# Birefringence limit on Faraday rotation in a garnet-clad silicon guide

## Problem

A straight silicon guide runs along $z$ under a terbium iron garnet film magnetised along $z$. The $x$ axis lies in the film plane and $y$ is normal to it. The vacuum wavelength is $\lambda$ = 1550 nm. The structure is treated as a model: every entry of the table is an assumed parameter, and the numerical results belong to that model.

| Assumed parameter | Value |
|---|---|
| Garnet index $n_g$ | 2.3 |
| Faraday rotation per length of the garnet, $\theta_F$ | 9 rad/cm |
| TE–TM overlap factor $\Gamma$, defined in comment 2 | 0.1 |
| Birefringence $\Delta n=n_{\rm TE}-n_{\rm TM}$ of guide I | 3.0 × 10⁻⁵ |
| Birefringence $\Delta n$ of guide II | 0.0010 |
| Slope $s$ in $\Delta n=s\,(w-w_0)$, with $w$ the guide width | 0.001 nm⁻¹ |

Here $n_{\rm TE}$ and $n_{\rm TM}$ are the effective indices without the magneto-optic term, and $w_0$ is the width at which they coincide. The guide is linear, lossless and free of reflections. It carries one TE-like and one TM-like mode in each direction, and the magneto-optic term is kept to first order. The cross-section is uniform along $z$, and so is the magnetisation except in part (f). Polarisers and retarders are ideal. The input is TE.

(a) Find the TE–TM coupling constant $\kappa$.

(b) Derive the fraction of power converted to TM. Find the largest birefringence and width error that allow half conversion.

(c) Find the half-conversion length and output polarisation of guide I, and the greatest conversion in guide II.

(d) Place the guide between a TE polariser and a linear polariser at 45°. Find the forward and backward transmissions, and the mismatch that still allows a ratio of 1000 between them.

(e) Replace the second polariser by a reciprocal analyser that blocks the backward wave. Find the forward transmission.

(f) Bring guide II close to half conversion by reversing the magnetisation periodically.

## Solution, in margin comments

### 1. The sign convention fixes the sense of rotation

Fields vary as $e^{i(\beta z-\omega t)}$, and $k_0=\omega/c=2\pi/\lambda$. The relative permittivity of the garnet is $n_g^2$ times the unit tensor plus

$$\Delta\varepsilon=\begin{pmatrix}0&ig&0\\-ig&0&0\\0&0&0\end{pmatrix},$$

where the real number $g$ changes sign with the magnetisation. In unbounded garnet the circular waves $(1,\pm i)$ have squared indices $n_g^2\mp g$. A wave polarised along $x$ is an equal sum of the two, and it turns from $x$ towards $y$ by half their phase difference. Per unit length, and to first order in $g$,

$$\theta_F=\frac{k_0}{2}\left(\sqrt{n_g^2+g}-\sqrt{n_g^2-g}\right)\simeq\frac{k_0g}{2n_g}.$$

With $k_0$ = 4.05 × 10⁴ cm⁻¹, the assumed rotation corresponds to $g=2n_g\theta_F/k_0$ = 0.00102.

### 2. The guide couples through a cross-overlap (part a)

Label the TE mode 1 and the TM mode 2. Their fields $\mathbf e_1$ and $\mathbf e_2$ each carry the power $P_0$ and are chosen with real transverse components. First-order coupled-mode theory for a lossless guide gives the amplitude equations

$$\frac{da_m}{dz}=i\beta_ma_m+\frac{i\omega\varepsilon_0}{4P_0}\sum_n a_n\int_{\rm garnet}\mathbf e_m^*\cdot\Delta\varepsilon\,\mathbf e_n\,dS .$$

The integrand is $ig\,(e_{mx}e_{ny}-e_{my}e_{nx})$. It vanishes for $m=n$ and changes sign when the modes are exchanged. The sum therefore contributes $-\kappa a_2$ to the first equation and $+\kappa a_1$ to the second, with

$$\kappa=\Gamma\theta_F,\qquad \Gamma=\frac{n_g\varepsilon_0c}{2P_0}\int_{\rm garnet}(e_{1x}e_{2y}-e_{1y}e_{2x})\,dS .$$

The sign of $\mathbf e_2$ is chosen to make $\kappa$ positive. For two orthogonal plane waves of amplitude $e$ filling an area $S$ of garnet, $P_0=n_g\varepsilon_0ce^2S/2$ and $\Gamma=1$. In the guide, $\Gamma$ measures the product of two different mode fields within the film. For the model,

$\kappa$ = 0.1 × 9 cm⁻¹ = **0.900 cm⁻¹**.

### 3. Half the mismatch enters because the mean phase drops out

Define

$$\Delta\beta=\beta_1-\beta_2=k_0\Delta n,\qquad \delta=\frac{\Delta\beta}{2},\qquad \Omega=\sqrt{\kappa^2+\delta^2}.$$

The two propagation constants lie at $\pm\delta$ from their mean. Removing the common factor $e^{i(\beta_1+\beta_2)z/2}$ leaves

$$\frac{d\mathbf a}{dz}=G\,\mathbf a,\qquad G=\begin{pmatrix}i\delta&-\kappa\\ \kappa&-i\delta\end{pmatrix},\qquad \mathbf a=\begin{pmatrix}a_1\\a_2\end{pmatrix}.$$

Below, "polarisation" means the state of this Jones vector of mode amplitudes. Multiplication gives $G^2=-\Omega^2\mathbb 1$, so the exponential series splits into a cosine and a sine. Over a length $L$,

$$U=e^{GL}=\mathbb 1\cos\Omega L+\frac{G}{\Omega}\sin\Omega L=\begin{pmatrix}A&-B\\B&A^*\end{pmatrix},$$

$$A=\cos\Omega L+i\frac{\delta}{\Omega}\sin\Omega L,\qquad B=\frac{\kappa}{\Omega}\sin\Omega L .$$

Since $|A|^2+B^2=1$, power is conserved. The TE input $\mathbf u=(1,0)^T$ emerges as $(A,B)^T$, and the converted fraction is

$$\boxed{\eta=B^2=\frac{\kappa^2}{\kappa^2+(\Delta\beta/2)^2}\,\sin^2\!\left(L\sqrt{\kappa^2+(\Delta\beta/2)^2}\right)}\tag{1}$$

### 4. Extra length cannot make up for mismatch (part b)

The amplitude equations give $d|a_2|^2/dz=2\kappa\,{\rm Re}(a_1^*a_2)$, so the direction of power flow depends on the relative phase of the modes. For $\delta\ne0$ they reach quadrature at $\Omega L=\pi/2$, where $A$ is imaginary and $B$ is real. Beyond that point power returns to TE. The greatest conversion is

$$\eta_{\max}=\frac{\kappa^2}{\kappa^2+(\Delta\beta/2)^2}.$$

A state polarised at 45° has equal power in the two modes. A 45° rotator therefore needs $\eta_{\max}\ge1/2$, which is equivalent to

$$\boxed{|\Delta\beta|\le2\kappa\quad\Longleftrightarrow\quad|\Delta n|\le\frac{\kappa\lambda}{\pi}}\tag{2}$$

For the model the bound is $|\Delta\beta|\le$ 1.80 cm⁻¹, or

$|\Delta n|\le$ (0.900 cm⁻¹)(1.55 × 10⁻⁴ cm)/π = **4.44 × 10⁻⁵**.

Division by the slope $s$ gives the width tolerance, $|w-w_0|\le$ **0.0444 nm**.

### 5. One guide passes and the other fails (part c)

When (2) holds, the shortest length with $\eta=1/2$ follows from (1):

$$L_{1/2}=\frac1\Omega\arcsin\frac{\Omega}{\sqrt2\,\kappa}.\tag{3}$$

At zero mismatch this is $\pi/(4\kappa)$ = 8.73 mm. At the limit $|\Delta\beta|=2\kappa$ it is longer by a factor $\sqrt2$, namely 12.3 mm. The two guides give the following values.

| Quantity | Guide I | Guide II |
|---|---|---|
| $\Delta\beta$ (cm⁻¹) | 1.22 | 40.5 |
| $\Delta\beta/(2\kappa)$ | 0.676 | 22.5 |
| $\Omega$ (cm⁻¹) | 1.09 | 20.3 |
| $\eta_{\max}$ | 0.687 | 0.00197 |
| Length $\pi/(2\Omega)$ to the first maximum (mm) | 14.5 | 0.774 |

Guide I satisfies (2) and reaches half conversion at $L_{1/2}$ = **9.41 mm**. Guide II violates it and converts at most **0.197 %** of the power, whatever its length.

### 6. Half conversion does not imply linear polarisation

At $L_{1/2}$ we have $B=1/\sqrt2$ and $A=e^{i\varphi}/\sqrt2$. Here $|\varphi|\le\pi/2$, because $\cos\Omega L_{1/2}\ge0$. The relation ${\rm Im}\,A=(\delta/\kappa)B$ then gives

$$\sin\varphi=\frac{\Delta\beta}{2\kappa}.\tag{4}$$

Project the output on the diagonals $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$. The components are $e^{i\varphi/2}\cos(\varphi/2)$ and $ie^{i\varphi/2}\sin(\varphi/2)$. They are in quadrature, so they are the principal axes of an ellipse whose minor-to-major ratio is $|\tan(\varphi/2)|$.

The output is thus linear at $\Delta\beta=0$ and circular at $|\Delta\beta|=2\kappa$. Guide I has $\varphi$ = 42.5°, an ellipse with its major axis at 45° and an axis ratio of **0.389**.

### 7. Isolation needs the backward matrix as well (part d)

Use the same real transverse mode fields for both directions. The Onsager–Casimir relation then makes the backward matrix the transpose of the forward matrix at reversed magnetisation. Reversal changes $B$ to $-B$, and transposition changes it back. The backward matrix is therefore $U$ itself.

A reciprocal analyser that passes the unit Jones vector $\mathbf p$ transmits the amplitude $\mathbf p^\dagger\mathbf a$. By the same transposition rule it launches $\mathbf p^*$ when lit from behind. With a TE polariser at the entrance, the two transmitted amplitudes are

$$t_f=\mathbf p^\dagger\begin{pmatrix}A\\B\end{pmatrix},\qquad t_b=\mathbf u^TU\mathbf p^*=\mathbf p^\dagger\begin{pmatrix}A\\-B\end{pmatrix}.\tag{5}$$

A linear polariser at 45° has $\mathbf p=(1,1)^T/\sqrt2$. The power transmissions $T=|t|^2$ are then

$$T_{f,b}=\frac{|A\pm B|^2}{2}=\frac12\left(1\pm\frac{\kappa}{\Omega}\sin2\Omega L\right),\tag{6}$$

with the upper sign for the forward direction. At $L_{1/2}$ they reduce to $\cos^2(\varphi/2)$ and $\sin^2(\varphi/2)$. Guide I gives $T_f$ = **0.869** and $T_b$ = **0.131**, an isolation $10\log_{10}(T_f/T_b)$ of 8.20 dB.

The ratio of the two transmissions in (6) is greatest at $\Omega L=\pi/4$, where it equals $(\Omega+\kappa)/(\Omega-\kappa)$. For guide I this is 10.3 dB at a length of 7.23 mm.

A ratio of at least $R>1$ requires $\kappa/\Omega\ge(R-1)/(R+1)$. Substituting $\Omega^2=\kappa^2+\delta^2$ turns this into

$$|\Delta\beta|\le2\kappa\,\frac{2\sqrt R}{R-1}.\tag{7}$$

For $R$ = 1000 the last factor is 0.0633, so that $|\Delta n|\le$ **2.81 × 10⁻⁶**. Guide I satisfies (2) but fails this tighter condition.

### 8. With a retarder, the bound decides whether isolation costs power (part e)

By (5), the backward wave is blocked when $\mathbf p$ is orthogonal to $(A,-B)^T$. Up to a phase this fixes $\mathbf p^\dagger=(B,A)$. For $B>0$ such an analyser consists of a retarder that multiplies the TM amplitude by $e^{i\arg A}$, followed by a linear polariser at the angle $\arccos B$ from TE. The forward amplitude becomes $t_f=2AB$, so

$$T_b=0,\qquad T_f=4\eta(1-\eta).\tag{8}$$

This forward transmission equals 1 at $\eta=1/2$ and is smaller at every other conversion. For a uniform guide between a TE polariser and a freely chosen reciprocal analyser, condition (2) is therefore necessary and sufficient for blocking the backward wave without forward loss.

How much forward power can an isolator keep as the birefringence grows? The plot shows $\eta_{\max}$, with the two guides marked, and the greatest $T_f$ that (8) allows, for $\kappa$ = 0.900 cm⁻¹ and $\lambda$ = 1550 nm, with the length and analyser chosen anew at each $|\Delta n|$. The best transmission stays at 1 until $\eta_{\max}$ drops to 1/2 at $|\Delta n|$ = 4.44 × 10⁻⁵, and then falls towards zero; guide I lies just inside this bound and guide II far beyond it.

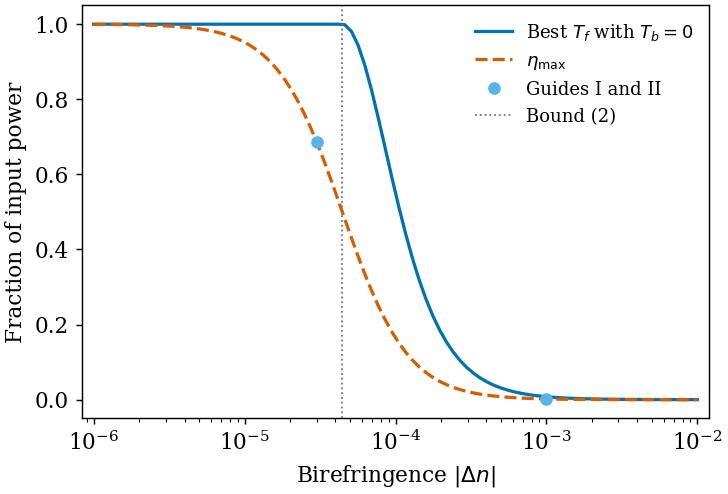

Guide I achieves **$T_f=1$** at $L_{1/2}$, with a retardation of 42.5° and the polariser at 45°.

When (2) fails, $\eta$ stays below 1/2, where (8) increases with $\eta$. The best length is then $\pi/(2\Omega)$, and

$$T_{f,\max}=\frac{4\kappa^2\delta^2}{(\kappa^2+\delta^2)^2}.$$

Guide II can still block the backward wave, but its forward transmission is at most **0.00786**, a loss of 21.0 dB.

### 9. The bound rests on uniform magnetisation (part f)

Reverse the magnetisation each time the power flow of comment 4 is about to change direction, that is, after each length $\ell=\pi/(2\Omega)$. Take $\delta>0$ and define $\tan\psi=\kappa/\delta$. A segment has the matrix $U_\pm=G(\pm\kappa)/\Omega$, and a pair of opposite segments gives

$$U_-U_+=-\begin{pmatrix}\cos2\psi&i\sin2\psi\\ i\sin2\psi&\cos2\psi\end{pmatrix}.$$

The angles add when such matrices are multiplied. After $m$ pairs the conversion is

$$\eta=\sin^2(2m\psi),$$

which is no longer capped by $\eta_{\max}$. To approach half conversion, take $m$ as the whole number nearest to $\pi/(8\psi)$.

For guide II, $\psi$ = 0.0444 rad and $\ell$ = 0.774 mm. The choice is **9 pairs**, with a total length $2m\ell$ = **13.9 mm** and a conversion $\eta$ = **0.513**, compared with at most 0.00197 under uniform magnetisation.